## Problem

A binary mixture has a line of critical points. Classify its response functions by the strength of their divergence at that line. Treat the critical azeotrope and paths tangent to the line, then evaluate a model of isobutyric acid and water near its consolute point.

## 1. Premises and conventions

All extensive quantities are molar. Let $x$ be the mole fraction of component 2, and let $\Delta=\mu_2-\mu_1$. The molar Gibbs energy $g=\mu_1+x\Delta$ obeys
$$dg=-s\,dT+v\,dP+\Delta\,dx .$$
Define $\omega=-\mu_1=x\Delta-g$. Then
$$d\omega=s\,dT-v\,dP+x\,d\Delta .$$
The **fields** are $f=(T,P,\Delta)$, which take equal values in coexisting phases. The **densities** are $\rho_i=\partial\omega/\partial f_i$, that is $\rho=(s,-v,x)$. The response matrix is $M_{ij}=\partial^2\omega/\partial f_i\partial f_j$.

**Scaling premise.** Near the critical line
$$\omega=\omega_r(f)+\Phi(t,h),\qquad \Phi=|t|^{2-\alpha}\,Y_\pm\!\left(\frac{h}{|t|^{D}}\right),$$
where $\omega_r$, $t$ and $h$ are smooth functions of the three fields, and $\pm$ is the sign of $t$. The coexistence surface is $h=0,\ t<0$. The critical line is $h=t=0$.

**Universality premise.** The functions $Y_\pm$ and the exponents are the same all along the line. Smooth positive amplitudes that vary along it are already included: a singular part $A_0|t_0|^{2-\alpha}Y_\pm(B_0h_0/|t_0|^D)$ takes the form above with
$$t=A_0^{1/(2-\alpha)}t_0,\qquad h=B_0A_0^{D/(2-\alpha)}h_0 .$$

**Regularity and exponents.**

- $Y_\pm$ are even. $Y_+$ is smooth at zero with $Y_+(0)>0$ and $Y_+''(0)>0$. $Y_-$ has one-sided slopes $\pm B$ at zero, with $B>0$.
- $0<\alpha<1$ and $D>1$. Define $\gamma=2D-2+\alpha$ and $\beta=2-\alpha-D$, and assume $\beta>0$ and $2\alpha<\gamma<2$.
- The gradients $a_i=\partial h/\partial f_i$ and $b_i=\partial t/\partial f_i$ are linearly independent.

Responses are evaluated in the one-phase region on $h=0$, as $t\to0^+$. "Strong" means a divergence as $t^{-\gamma}$, and "weak" means one as $t^{-\alpha}$.

## 2. The response matrix

The chain rule gives
$$M_{ij}=\partial_i\partial_j\omega_r+\Phi_{hh}a_ia_j+\Phi_{ht}(a_ib_j+b_ia_j)+\Phi_{tt}b_ib_j+\Phi_h\,\partial_i\partial_jh+\Phi_t\,\partial_i\partial_jt .$$
At $h=0$, $t>0$, evenness in $h$ gives $\Phi_h=\Phi_{ht}=0$. Differentiating the scaling form gives
$$\Phi_{hh}=Y_+''(0)\,t^{2-\alpha-2D}=\Gamma t^{-\gamma}\equiv p,$$
$$\Phi_{tt}=(2-\alpha)(1-\alpha)Y_+(0)\,t^{-\alpha}=At^{-\alpha}\equiv q .$$
Also $\Phi_t\propto t^{1-\alpha}\to0$, because $\alpha<1$. Collect this vanishing term and the regular second derivatives in a matrix $G$, which has a finite limit. Then
$$\boxed{M=G+p\,aa^{\mathsf T}+q\,bb^{\mathsf T}}$$
Since $\gamma-\alpha=2(D-1)>0$, the ratio $q/p$ tends to zero while $p$ and $q$ both diverge.

## 3. Classification by direction in field space

For a displacement $df=e\,d\lambda$ along a straight line, the second derivative of $\omega$ is
$$\frac{d^2\omega}{d\lambda^2}=e^{\mathsf T}Me=e^{\mathsf T}Ge+p\,(a\cdot e)^2+q\,(b\cdot e)^2 .$$
With $a$ and $b$ taken at the state considered, there are three cases.

| Direction | Condition | Second derivative |
|---|---|---|
| Across the surface $h=0$ | $a\cdot e\ne0$ | strong, $t^{-\gamma}$ |
| Within it, across the critical line | $a\cdot e=0,\ b\cdot e\ne0$ | weak, $t^{-\alpha}$ |
| Along the critical line | $a\cdot e=b\cdot e=0$ | finite |

In the last case $h$ and $t$ are both stationary. The direction is that of
$$c=a\times b=(a_Pb_\Delta-a_\Delta b_P,\; a_\Delta b_T-a_Tb_\Delta,\; a_Tb_P-a_Pb_T),$$
because $a\cdot c=b\cdot c=0$. The limit of $c$ is therefore tangent to the critical line.

## 4. Responses with densities held fixed

Let $(i,j,k)$ be any ordering of $(T,P,\Delta)$.

**Two fields fixed.** Directly,
$$\left(\frac{\partial\rho_i}{\partial f_i}\right)_{f_j,f_k}=M_{ii}.$$

**One density and one field fixed.** With $df_k=0$, the condition $d\rho_j=M_{ji}df_i+M_{jj}df_j=0$ gives $df_j=-(M_{ji}/M_{jj})df_i$. Hence
$$\left(\frac{\partial\rho_i}{\partial f_i}\right)_{\rho_j,f_k}=M_{ii}-\frac{M_{ij}^2}{M_{jj}}=\frac{\det M_{(ij)}}{M_{jj}},$$
where $M_{(ij)}$ is the $2\times2$ block with indices $i,j$.

**Two densities fixed.** Now $d\rho_j=d\rho_k=0$, so $df_i=(M^{-1})_{ii}\,d\rho_i$. The cofactor formula for the inverse gives
$$\left(\frac{\partial\rho_i}{\partial f_i}\right)_{\rho_j,\rho_k}=\frac{\det M}{\det M_{(jk)}} .$$

**The determinants.** Column $l$ of $M$ is $G_l+p\,a_l\,a+q\,b_l\,b$. Expand each determinant linearly in its columns. A term with two columns proportional to $a$, or two proportional to $b$, vanishes. No power of $p$ or $q$ above the first survives, so the leading term is proportional to $pq$ when its coefficient is nonzero.

For the $2\times2$ block, the two placements of $a$ and $b$ give
$$(a_ib_j-a_jb_i)\det\begin{pmatrix}a_i&b_i\\a_j&b_j\end{pmatrix}=(a_ib_j-a_jb_i)^2=c_k^2 .$$
For the full matrix, one column comes from $G$. If it is column $l$, the other two columns contribute the factor $c_l$, and the remaining determinant is $c\cdot G_l$. Summing over $l$ gives $c^{\mathsf T}Gc$. Therefore
$$\det M_{(ij)}=pq\,c_k^2+O(p),\qquad \det M=pq\,c^{\mathsf T}Gc+O(p),\qquad M_{jj}=p\,a_j^2+O(q).$$

**Result.** If $a_i$, $a_j$, $c_k$ and $c_i$ are nonzero where they appear below, then
$$\left(\frac{\partial\rho_i}{\partial f_i}\right)_{f_j,f_k}\simeq p\,a_i^2,\qquad
\left(\frac{\partial\rho_i}{\partial f_i}\right)_{\rho_j,f_k}\simeq q\,\frac{c_k^2}{a_j^2},\qquad
\left(\frac{\partial\rho_i}{\partial f_i}\right)_{\rho_j,\rho_k}\to\frac{c^{\mathsf T}Gc}{c_i^2}.$$
Fixing the first density removes the strong divergence, and fixing the second removes the weak one.

## 5. The binary mixture

Use $C=T(\partial s/\partial T)$ and $vK_{T,x}=-(\partial v/\partial P)_{T,x}$. Assume $a_\Delta$, $c_T$ and $c_P$ are nonzero at the critical point. The general result gives

| Response | Leading behaviour | Class |
|---|---|---|
| $(\partial x/\partial\Delta)_{T,P}$ | $p\,a_\Delta^2$ | strong |
| $C_{P,x}/T$ | $q\,c_P^2/a_\Delta^2$ | weak |
| $vK_{T,x}$ | $q\,c_T^2/a_\Delta^2$ | weak |
| $C_{V,x}/T$ | $c^{\mathsf T}Gc/c_T^2$ | finite |

The first class also holds for the derivative with respect to $\mu_2$. At fixed $T$ and $P$, the Gibbs–Duhem relation $(1-x)d\mu_1+x\,d\mu_2=0$ gives $d\Delta=d\mu_2/(1-x)$, so
$$\left(\frac{\partial x}{\partial\mu_2}\right)_{T,P}=\frac{1}{1-x}\left(\frac{\partial x}{\partial\Delta}\right)_{T,P}.$$
For $0<x<1$ the prefactor is finite and positive.

The two weak responses have a ratio fixed by the slope of the critical line:
$$\frac{vK_{T,x}}{C_{P,x}/T}\to\left(\frac{c_T}{c_P}\right)^2=\left(\frac{dT_c}{dP}\right)^2 .$$

## 6. Critical azeotrope

On the coexistence surface, $\Phi_h$ jumps from $-B|t|^\beta$ to $+B|t|^\beta$, while $\Phi_t$ is continuous by evenness. The densities of the coexisting phases differ by
$$[\rho_i]=2B|t|^\beta a_i .$$
At a critical azeotrope the composition difference vanishes relative to the volume difference as the critical point is approached. Thus $a_\Delta=0$ and $a_P\ne0$ at that point.

Approach it with a field displacement of order $t$. Smoothness gives $a_\Delta=O(t)$, so
$$M_{PP}=p\,a_P^2+O(q),\qquad M_{P\Delta}=O(pt)+O(q).$$
Assume $G_{\Delta\Delta}>0$ in the limit. Then $M_{\Delta\Delta}$ is bounded below by a positive constant, and
$$\frac{M_{P\Delta}^2}{M_{\Delta\Delta}}=O(p^2t^2)+O(q^2)=p\left[O(t^{2-\gamma})+O(t^{\gamma-2\alpha})\right].$$
Both terms in the bracket vanish because $2\alpha<\gamma<2$. Hence
$$vK_{T,x}=M_{PP}-\frac{M_{P\Delta}^2}{M_{\Delta\Delta}}\simeq p\,a_P^2 .$$
**The compressibility $K_{T,x}$ is strong at a critical azeotrope.** Fixing $x$ no longer suppresses the order-parameter response, since $x$ has no leading component along it.

## 7. Paths tangent to the critical line

Let a smooth path reach the critical point at $\lambda=0$ with nonzero velocity $f'(0)$. Then
$$t=(b\cdot f'(0))\,\lambda+O(\lambda^2),\qquad h=(a\cdot f'(0))\,\lambda+O(\lambda^2).$$
If the path is tangent to the critical line, both linear terms vanish.

**Path on $h=0$.** Let the contact be quadratic, $t\simeq t_2\lambda^2$ with $t_2>0$. Substitution gives
$$p\propto|\lambda|^{-2\gamma},\qquad q\propto|\lambda|^{-2\alpha}.$$
A path on $h=0$ that crosses the line transversely has $t\propto\lambda$ on its one-phase side, with exponents $\gamma$ and $\alpha$. Tangency doubles both. Under the conditions of Section 5, $(\partial x/\partial\Delta)_{T,P}$ then diverges as $|\lambda|^{-2\gamma}$. With $a_\Delta$ and $c_T$ nonzero, $K_{T,x}$ diverges as $|\lambda|^{-2\alpha}$.

**Path leaving $h=0$.** Rewrite the scaling form as
$$\Phi_{hh}=|h|^{-\gamma/D}\,W\!\left(\frac{t}{|h|^{1/D}}\right),$$
and assume $W$ is continuous at zero with $W(0)\ne0$. For quadratic contact with $h\simeq h_2\lambda^2$, $h_2\ne0$, the argument of $W$ is $O(|\lambda|^{2-2/D})$. It vanishes because $D>1$, so $\Phi_{hh}\propto|\lambda|^{-2\gamma/D}$. On a path with $h\propto\lambda$ the argument is $O(|\lambda|^{1-1/D})$, and $\Phi_{hh}\propto|\lambda|^{-\gamma/D}$. The exponent doubles here too.

The doubling compares a tangent path with a transverse path of the same kind, each described by its own smooth parameter $\lambda$.

## 8. Numerical illustration: a model of isobutyric acid and water

Component 1 is water and component 2 is the acid. Every parameter below is assumed, so the results belong to the model and are not measured properties of the liquid.

The consolute temperature at the chosen pressure $P_0$ is $T_0=$ 300 K, the reference molar volume is $v_0=$ 30 cm³/mol, and the slope of the critical line is $dT_c/dP=$ −0.5 K/MPa. With $R$ the gas constant, use the reduced variables
$$\tilde T=\frac{T}{T_0},\quad \tilde P=\frac{Pv_0}{RT_0},\quad \tilde\Delta=\frac{\Delta}{RT_0},\quad \tilde\omega=\frac{\omega}{RT_0}.$$
Their conjugate densities are $s/R$, $-v/v_0$ and $x$. The reduced slope is
$$m=\frac{R}{v_0}\frac{dT_c}{dP},$$
which equals −0.139.

Measure $\delta\tilde T,\delta\tilde P,\delta\tilde\Delta$ from the critical point and take the linear scaling fields
$$t=\delta\tilde T-m\,\delta\tilde P,\qquad h=\delta\tilde\Delta-k_T\,\delta\tilde T-k_P\,\delta\tilde P,$$
with $k_T=$ 0.2 and $k_P=$ 0.1. Thus
$$a=(-k_T,-k_P,1),\qquad b=(1,-m,0),\qquad c=(m,1,k_Tm+k_P).$$

The regular part is quadratic. Its nonzero second derivatives are $G_{TT}=$ 10, $G_{TP}=G_{PT}=$ −0.1, $G_{PP}=$ 0.05 and $G_{\Delta\Delta}=$ 0.2. The singular amplitudes are $\Gamma=$ 0.1 and $A=$ 2. The exponents are $\alpha=$ 0.11 and $D=$ 1.56, which give $\gamma=$ 1.23.

At $P=P_0$ and $h=0$, $t=(T-T_0)/T_0$. Insert $p=\Gamma t^{-\gamma}$ and $q=At^{-\alpha}$ into $M$, and use the complete determinant formulas of Section 4. Conversion to physical units reads
$$\left(\frac{\partial x}{\partial\Delta}\right)_{T,P}=\frac{M_{\Delta\Delta}}{RT_0},\qquad
C_{P,x}=R\frac{T}{T_0}\frac{\det M_{(T\Delta)}}{M_{\Delta\Delta}},$$
$$vK_{T,x}=\frac{v_0^2}{RT_0}\frac{\det M_{(P\Delta)}}{M_{\Delta\Delta}},\qquad
C_{V,x}=R\frac{T}{T_0}\frac{\det M}{\det M_{(P\Delta)}} .$$

| Response | $T-T_0=$ 3 K | $T-T_0=$ 0.003 K | Growth factor |
|---|---:|---:|---:|
| $(\partial x/\partial\Delta)_{T,P}$, mol/J | 0.0116 | 56.6 | 4860 |
| $C_{P,x}$, J/(mol K) | 112 | 142 | 1.27 |
| $vK_{T,x}$, cm³/(mol MPa) | 0.0418 | 0.0679 | 1.63 |
| $C_{V,x}$, J/(mol K) | 102 | 107 | 1.05 |

The limit of the last response is
$$C_{V,x}\to R\,\frac{c^{\mathsf T}Gc}{m^2},$$
equal to 117 J/(mol K). Both tabulated values of $C_{V,x}$ lie below this finite limit. The composition response has the largest growth factor, and $C_{V,x}$ has the smallest. In the limit $t\to0^+$ the first response diverges strongly, the next two diverge weakly, and $C_{V,x}$ remains finite.

The plot below shows the model's two heat capacities against the distance from the consolute temperature, at $P=P_0$ and $h=0$. Towards small $T-T_0$, $C_{P,x}$ climbs ever more steeply on the logarithmic temperature scale and passes the level 117 J/(mol K), the limit of $C_{V,x}$. $C_{V,x}$ itself rises only slightly and stays below that level.

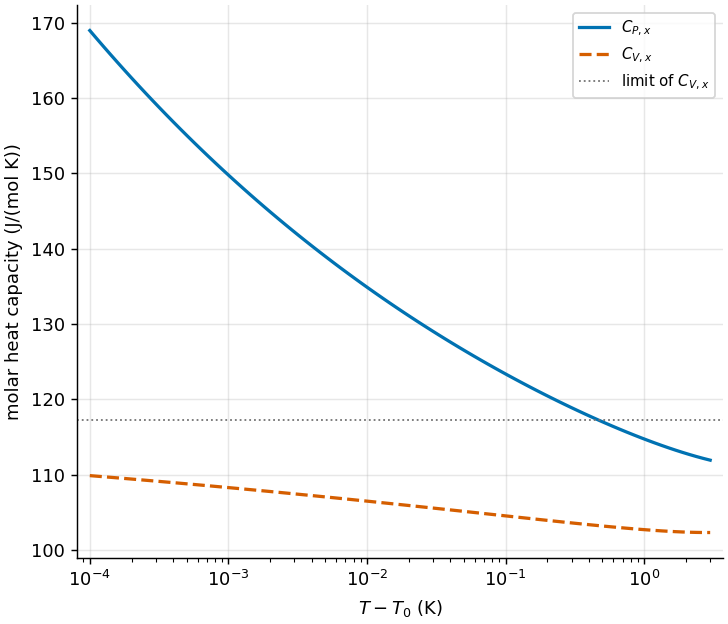

